# Intensity statistics of an ergodic state in an irregular island

**Lecturer:** Take an electron confined in an irregular island on a Cu(111) surface, described by a one-component wavefunction $\psi$. Hard walls force $\psi=0$ at the edge whatever the state, so we map an interior window. Divide it into $V$ cells of equal area, write $\psi_i$ for the amplitude in cell $i$, and normalise over the window, $\sum_i|\psi_i|^2=1$. The model tunnelling signal at an isolated level is proportional to $|\psi_i|^2$, with the same factor in every cell. Then

$$y_i=V|\psi_i|^2$$

is the signal divided by its mean over the window, and the unknown factor cancels. The participation ratios are

$$P_q=\sum_{i=1}^{V}|\psi_i|^{2q}=V^{-q}\sum_i y_i^{\,q},\qquad q=1,2,3,\dots$$

The claim for ergodic states at large $V$ is

$$P(y)=\frac{e^{-y/2}}{\sqrt{2\pi y}}\ \ (\beta=1),\qquad P(y)=e^{-y}\ \ (\beta=2),$$

$$\langle P_q\rangle\simeq V^{1-q}(2q-1)!!\ \ (\beta=1),\qquad \langle P_q\rangle\simeq V^{1-q}\,q!\ \ (\beta=2).$$

Here $\beta$ counts the real numbers in one amplitude, and $\langle\cdot\rangle$ averages over an ensemble of states.

**Student:** So $y$ is chi-square distributed with $\beta$ degrees of freedom?

**Lecturer:** Check the mean. A chi-square variable with $\beta$ degrees of freedom has mean $\beta$, while $\langle y\rangle=1$. The chi-square variable is therefore $\beta y$. For $\beta=1$ the two coincide; for $\beta=2$ they differ by a factor of 2.

**Student:** And what decides $\beta$ in my island?

**Lecturer:** If the Hamiltonian is real, $\psi^*$ solves the same equation at the same energy as $\psi$. At a nondegenerate level the two are proportional, so a constant phase makes $\psi$ real: $\beta=1$. For $\beta=2$ we take as a premise that time-reversal symmetry is broken and that the amplitudes are complex with no preferred phase.

## First derivation: geometry of the unit sphere

**Lecturer:** Premise: the vector $(\psi_1,\dots,\psi_V)$ is uniformly distributed on the unit sphere. No direction is preferred under orthogonal rotations for $\beta=1$, or unitary ones for $\beta=2$. In real coordinates the sphere lies in $\beta V$ dimensions, and its uniform measure is proportional to

$$\delta\Big(1-\sum_i|\psi_i|^2\Big)\,d^{\beta V}\psi .$$

We want the density of $t=|\psi_1|^2$. Split off the first amplitude, with radius $r=|\psi_1|$, and let $\rho$ be the radius in the remaining $\beta(V-1)$ dimensions. With $V\ge2$, two radial integrals remain:

$$\int_0^\infty r^{\beta-1}\delta(t-r^2)\,dr=\tfrac12\,t^{\beta/2-1},$$

$$\int_0^\infty \rho^{\beta(V-1)-1}\delta(1-t-\rho^2)\,d\rho=\tfrac12\,(1-t)^{\beta(V-1)/2-1}.$$

Their product, normalised on $0<t<1$, is the beta density

$$p(t)=\frac{\Gamma(\beta V/2)}{\Gamma(\beta/2)\,\Gamma(\beta(V-1)/2)}\;t^{\beta/2-1}(1-t)^{\beta(V-1)/2-1}.$$

**Student:** That isn't an exponential. It even stops at $t=1$.

**Lecturer:** It must stop there, because one cell can't hold more than the whole norm. Now substitute $t=y/V$, $dt=dy/V$:

$$P_V(y)=\frac{\Gamma(\beta V/2)}{\Gamma(\beta/2)\,\Gamma(\beta(V-1)/2)\,V^{\beta/2}}\;y^{\beta/2-1}\Big(1-\frac yV\Big)^{\beta(V-1)/2-1}.$$

At fixed $y$ and $V\to\infty$, the last factor tends to $e^{-\beta y/2}$. The gamma ratio $\Gamma(\beta V/2)/\Gamma(\beta V/2-\beta/2)$ grows as $(\beta V/2)^{\beta/2}$, which cancels $V^{\beta/2}$. So

$$P(y)=\frac{(\beta/2)^{\beta/2}}{\Gamma(\beta/2)}\;y^{\beta/2-1}e^{-\beta y/2}.$$

With $\Gamma(1/2)=\sqrt\pi$ this is $e^{-y/2}/\sqrt{2\pi y}$ for $\beta=1$, and it is $e^{-y}$ for $\beta=2$.

**Student:** You took the limit at fixed $y$. High moments weigh large $y$. Why should they follow?

**Lecturer:** We don't need to ask them to follow. Compute them at finite $V$ and take the limit last. Multiplying the beta density by $t^q$ shifts one exponent, so the ratio of normalisations gives

$$\langle t^q\rangle=\frac{\Gamma(\beta/2+q)\,\Gamma(\beta V/2)}{\Gamma(\beta/2)\,\Gamma(\beta V/2+q)}=\prod_{k=0}^{q-1}\frac{\beta+2k}{\beta V+2k}.$$

All cells have the same law, so $\langle P_q\rangle=V\langle t^q\rangle$ and

$$V^{q-1}\langle P_q\rangle=\prod_{k=0}^{q-1}\frac{V(\beta+2k)}{\beta V+2k}\;\longrightarrow\;\prod_{k=0}^{q-1}\Big(1+\frac{2k}{\beta}\Big).$$

For $\beta=1$ the product is $1\cdot3\cdot5\cdots(2q-1)=(2q-1)!!$. For $\beta=2$ it is $1\cdot2\cdots q=q!$. At $q=2$,

$$V\langle P_2\rangle=\frac{V(\beta+2)}{\beta V+2}\;\longrightarrow\;1+\frac2\beta .$$

**Student:** I don't accept the premise for a real-space map. Neighbouring pixels lie within one wavelength and look alike. A uniform vector on the $V$-sphere has uncorrelated components.

**Lecturer:** Your objection is right, and it can be met by weakening the premise. Let the state be a combination of $M\le V$ orthonormal modes $\chi_m$ on the window, real ones for $\beta=1$:

$$\psi_i=\sum_{m=1}^{M}c_m\,\chi_m(i).$$

Take the coefficient vector $c$ as uniform on its unit sphere. At a fixed cell $i$, this sum is the component of $c$ along a fixed direction, multiplied by the length $\sqrt{w_i}$, where $w_i=\sum_m|\chi_m(i)|^2$. Orthonormality gives $\sum_iw_i=M$. If the modes together cover the window evenly, then $w_i=M/V$ and

$$y_i=V|\psi_i|^2=M\,|c_{\parallel}|^2,$$

where $c_\parallel$ is one component of a uniform unit vector in $M$ dimensions. Everything above holds with $M$ in place of $V$ in the law of $y$. In particular,

$$V\langle P_2\rangle=\frac{M(\beta+2)}{\beta M+2}.$$

The prefactor $V^{1-q}$ still counts cells, while the approach to the limit is set by $M$.

**Student:** So more pixels don't bring me closer to the limit?

**Lecturer:** Not at fixed $M$, since $V$ has dropped out of the right-hand side. For an assumed $M=$ 50 and $\beta=1$, the formula gives $V\langle P_2\rangle=$ 2.88, below the limit 3.

## Second derivation: interference of many waves

**Student:** Could we get the same law without any sphere? I'd like to see the waves.

**Lecturer:** Start from waves, then, and forget the first derivation. Let $A$ be the window area, and define $u(\mathbf r)=\sqrt A\,\psi(\mathbf r)$ with $\psi(\mathbf r)$ the continuous wavefunction. For cells small enough that $\psi$ is constant across each, $|\psi_i|^2=(A/V)|\psi(\mathbf r_i)|^2$, and therefore $y_i=|u(\mathbf r_i)|^2$.

Premise: in the window the state is a sum of $N$ plane waves of equal amplitude and equal wavenumber $k$. Their directions are drawn independently and uniformly, and so are their phases $\varphi_j$:

$$u=\sqrt{\frac2N}\sum_{j=1}^N\cos(\mathbf k_j\cdot\mathbf r+\varphi_j)\ \ (\beta=1),\qquad u=\frac1{\sqrt N}\sum_{j=1}^N e^{i(\mathbf k_j\cdot\mathbf r+\varphi_j)}\ \ (\beta=2).$$

The prefactors give $\langle|u|^2\rangle=1$. At a fixed point the total phases are again independent and uniform, so every point has the same law.

For $\beta=1$, the characteristic function factorises over the waves. Each factor is a phase average, which is a Bessel function:

$$\langle e^{isu}\rangle=\left[\frac1{2\pi}\int_0^{2\pi}e^{is\sqrt{2/N}\cos\varphi}\,d\varphi\right]^N=\Big[J_0\big(s\sqrt{2/N}\big)\Big]^N .$$

Since $J_0(x)=1-x^2/4+O(x^4)$, the bracket is $1-s^2/(2N)+O(N^{-2})$, and its $N$th power tends to $e^{-s^2/2}$. By Lévy's continuity theorem, $u$ becomes Gaussian with variance 1. Both signs of $u$ contribute to $y=u^2$, and $|du/dy|=1/(2\sqrt y)$, so

$$P(y)=2\cdot\frac{e^{-y/2}}{\sqrt{2\pi}}\cdot\frac1{2\sqrt y}=\frac{e^{-y/2}}{\sqrt{2\pi y}} .$$

**Student:** And for complex waves?

**Lecturer:** Use a complex test variable $\tau$:

$$\big\langle e^{i\,\mathrm{Re}(\tau^*u)}\big\rangle=\Big[J_0\big(|\tau|/\sqrt N\big)\Big]^N\longrightarrow e^{-|\tau|^2/4}.$$

This is the characteristic function of the density $e^{-|u|^2}/\pi$ in the complex plane. Integrating over the angle, with $d^2u=\tfrac12\,dy\,d\theta$, gives $P(y)=e^{-y}$.

**Student:** My question about moments returns. Lévy's theorem gives convergence of the distribution, not of $\langle y^q\rangle$.

**Lecturer:** We need a bound that doesn't depend on $N$. For real $s$ and $\beta=1$,

$$\langle e^{su}\rangle=\Big[I_0\big(s\sqrt{2/N}\big)\Big]^N\le e^{s^2/2}.$$

The inequality follows term by term: $I_0(x)=\sum_n(x^2/4)^n/(n!)^2\le\sum_n(x^2/4)^n/n!=e^{x^2/4}$. With both signs of $s$, this bounds every moment of $|u|$ uniformly in $N$. Together with convergence in distribution, that gives convergence of every moment. For $\beta=2$, the same argument applied to the real and imaginary parts gives the bound $e^{s^2/4}$ for each.

Now read off the moments. For $\beta=1$, compare the coefficients of $s^{2q}$ in $\langle e^{isu}\rangle$ and $e^{-s^2/2}$:

$$\frac{(-1)^q\langle u^{2q}\rangle}{(2q)!}=\frac{(-1)^q}{2^q\,q!}\quad\Rightarrow\quad\langle y^q\rangle=\frac{(2q)!}{2^q\,q!}=(2q-1)!!$$

For $\beta=2$, $\langle y^q\rangle=\int_0^\infty y^qe^{-y}dy=q!$. Since $\langle P_q\rangle=V^{-q}\sum_i\langle y_i^q\rangle=V^{1-q}\langle y^q\rangle$, the participation ratios follow, including $V\langle P_2\rangle=3$ and $2$.

**Student:** Does this agree with the sphere at finite size too?

**Lecturer:** The limits agree; the corrections don't. For $\beta=1$, use $\langle\cos^4\varphi\rangle=3/8$ and $\langle\cos^2\varphi\rangle=1/2$:

$$\langle y^2\rangle=\frac4{N^2}\left[\frac{3N}8+3N(N-1)\frac14\right]=3-\frac3{2N}.$$

For $\beta=2$, a term in $|u|^4$ survives the phase average if its two positive phases match its two negative ones. There are $N+2N(N-1)$ such terms, so $\langle y^2\rangle=2-1/N$. With an assumed $N=$ 50 waves, the real case gives 2.97, compared with 2.88 for the same number of modes on the sphere. The premises differ, and the finite-size values show it.

The number of modes $M$ or of waves $N$ is varied in the plot, which shows $\langle y^2\rangle$ for $\beta=1$ on both routes. Both curves rise to the limit 3 from below. At equal numbers the sphere lies lower, and the gap between the routes closes as the number grows.

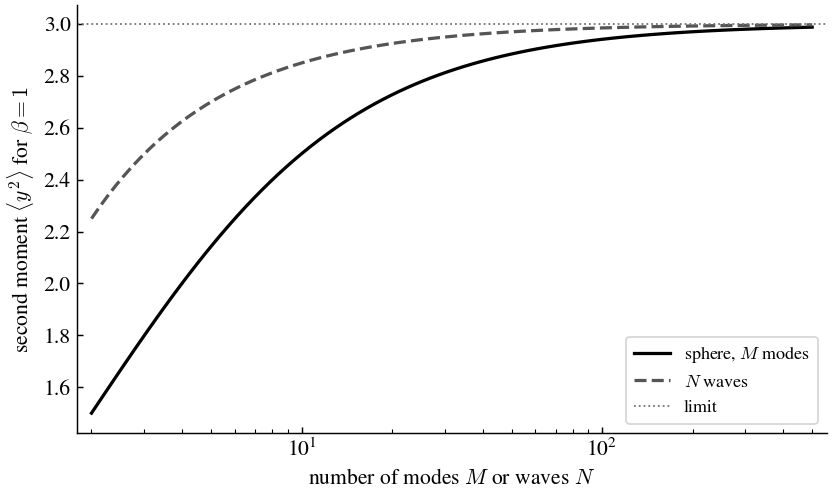

**Student:** There's still a gap. Your wave sum has norm 1 on average, but I divide each map by its own mean. And I have one map, not an ensemble.

**Lecturer:** Both points need spatial correlations. For $\beta=1$ and two points a distance $d$ apart, average first over the phases and then over the directions:

$$C(d)=\langle u\,u'\rangle=\frac1{2\pi}\int_0^{2\pi}\cos(kd\cos\theta)\,d\theta=J_0(kd).$$

Take $N\to\infty$ first. The multivariate central limit theorem makes the values at any finite set of points jointly Gaussian. Wick's theorem then gives

$$\langle u^2u'^2\rangle-\langle u^2\rangle\langle u'^2\rangle=2C^2 .$$

For general $q$, the covariance of $u^{2q}$ and $u'^{2q}$ is a polynomial in $C^2$ without a constant term, because the pairings that don't link the two points cancel.

Now enlarge the window in both directions at fixed $k$ and fixed cell size. Since $J_0(x)\to0$ as $x\to\infty$, the average of $C^2$ over all pairs of cells tends to zero. So does the variance of the window average $V^{-1}\sum_i|u_i|^{2q}$. For $q=1$, the map's own mean tends to 1 in probability; for general $q$, the average tends to $\langle y^q\rangle$. Dividing by the $q$th power of the map's mean leaves that limit unchanged. Hence $V^{q-1}P_q$ of one normalised map tends in probability to $(2q-1)!!$. For $\beta=2$, the covariances are polynomials in $|C|^2$ without a constant term, and the same argument gives $q!$.

## Numbers for a model island

**Student:** Put in numbers. How alike are my neighbouring pixels?

**Lecturer:** Take a window of 400 nm² and a pixel spacing of 0.2 nm, so $V=$ 10000. The band is a model: parabolic, with an assumed effective mass of 0.4 $m_e$ and an assumed energy of 0.4 eV above the band bottom. Then $k=\sqrt{2m^*E}/\hbar=$ 2.05 nm⁻¹, and the wavelength $2\pi/k$ is 3.07 nm. Neighbouring pixels have the correlation $J_0(kd)=$ 0.958. That is why the sphere derivation needed its mode version.

The limiting laws also give the fraction of bright and dark pixels. For a threshold $s$,

$$\mathrm{Prob}(y>s)=\mathrm{erfc}\sqrt{s/2}\ \ (\beta=1),\qquad \mathrm{Prob}(y>s)=e^{-s}\ \ (\beta=2).$$

| Expected share of pixels | $\beta=1$ | $\beta=2$ |
|---|---|---|
| brighter than 5 times the mean | 2.53 % | 0.674 % |
| darker than 0.1 times the mean | 24.8 % | 9.52 % |

**Student:** So the real wave has more of both extremes.

**Lecturer:** At these thresholds, yes. The second moment carries the same message. The area $A/(V\langle P_2\rangle)$ is $A/3=$ 133 nm² for $\beta=1$ and $A/2=$ 200 nm² for $\beta=2$. In both cases it is a fixed fraction of the window, however large the window is.

## What each route assumes

**Student:** Then let me list the assumptions. The sphere route needs an isotropic vector.

**Lecturer:** Yes, in one of two forms:

- **Full sphere:** the vector of all $V$ cell amplitudes is uniform on the unit sphere, and $V\to\infty$.
- **Mode sphere:** the coefficients of $M$ modes are uniform on their unit sphere, the modes cover the window evenly, $w_i=M/V$, and $M\to\infty$.

Each state is exactly normalised. Plane waves, a dispersion relation and independent phases don't enter.

**Student:** And the wave route needs independent phases.

**Lecturer:** Its list is:

- **One-point law and average $P_q$:** $N$ waves of equal amplitude with independent uniform phases, $N\to\infty$, normalisation on average, and cells small enough that $\psi$ is constant across each.
- **A single normalised map:** in addition, a common wavenumber, independent uniform directions, and a window that grows in both directions after $N\to\infty$.

No rotation invariance in the space of cells is used.

**Student:** Both still assume that my island's states are random in the stated sense.

**Lecturer:** Yes. Neither derivation proves that from the shape of the island. Each proves that, once its premises hold, $\beta y$ follows the chi-square law with $\beta$ degrees of freedom and $V\langle P_2\rangle$ tends to $1+2/\beta$.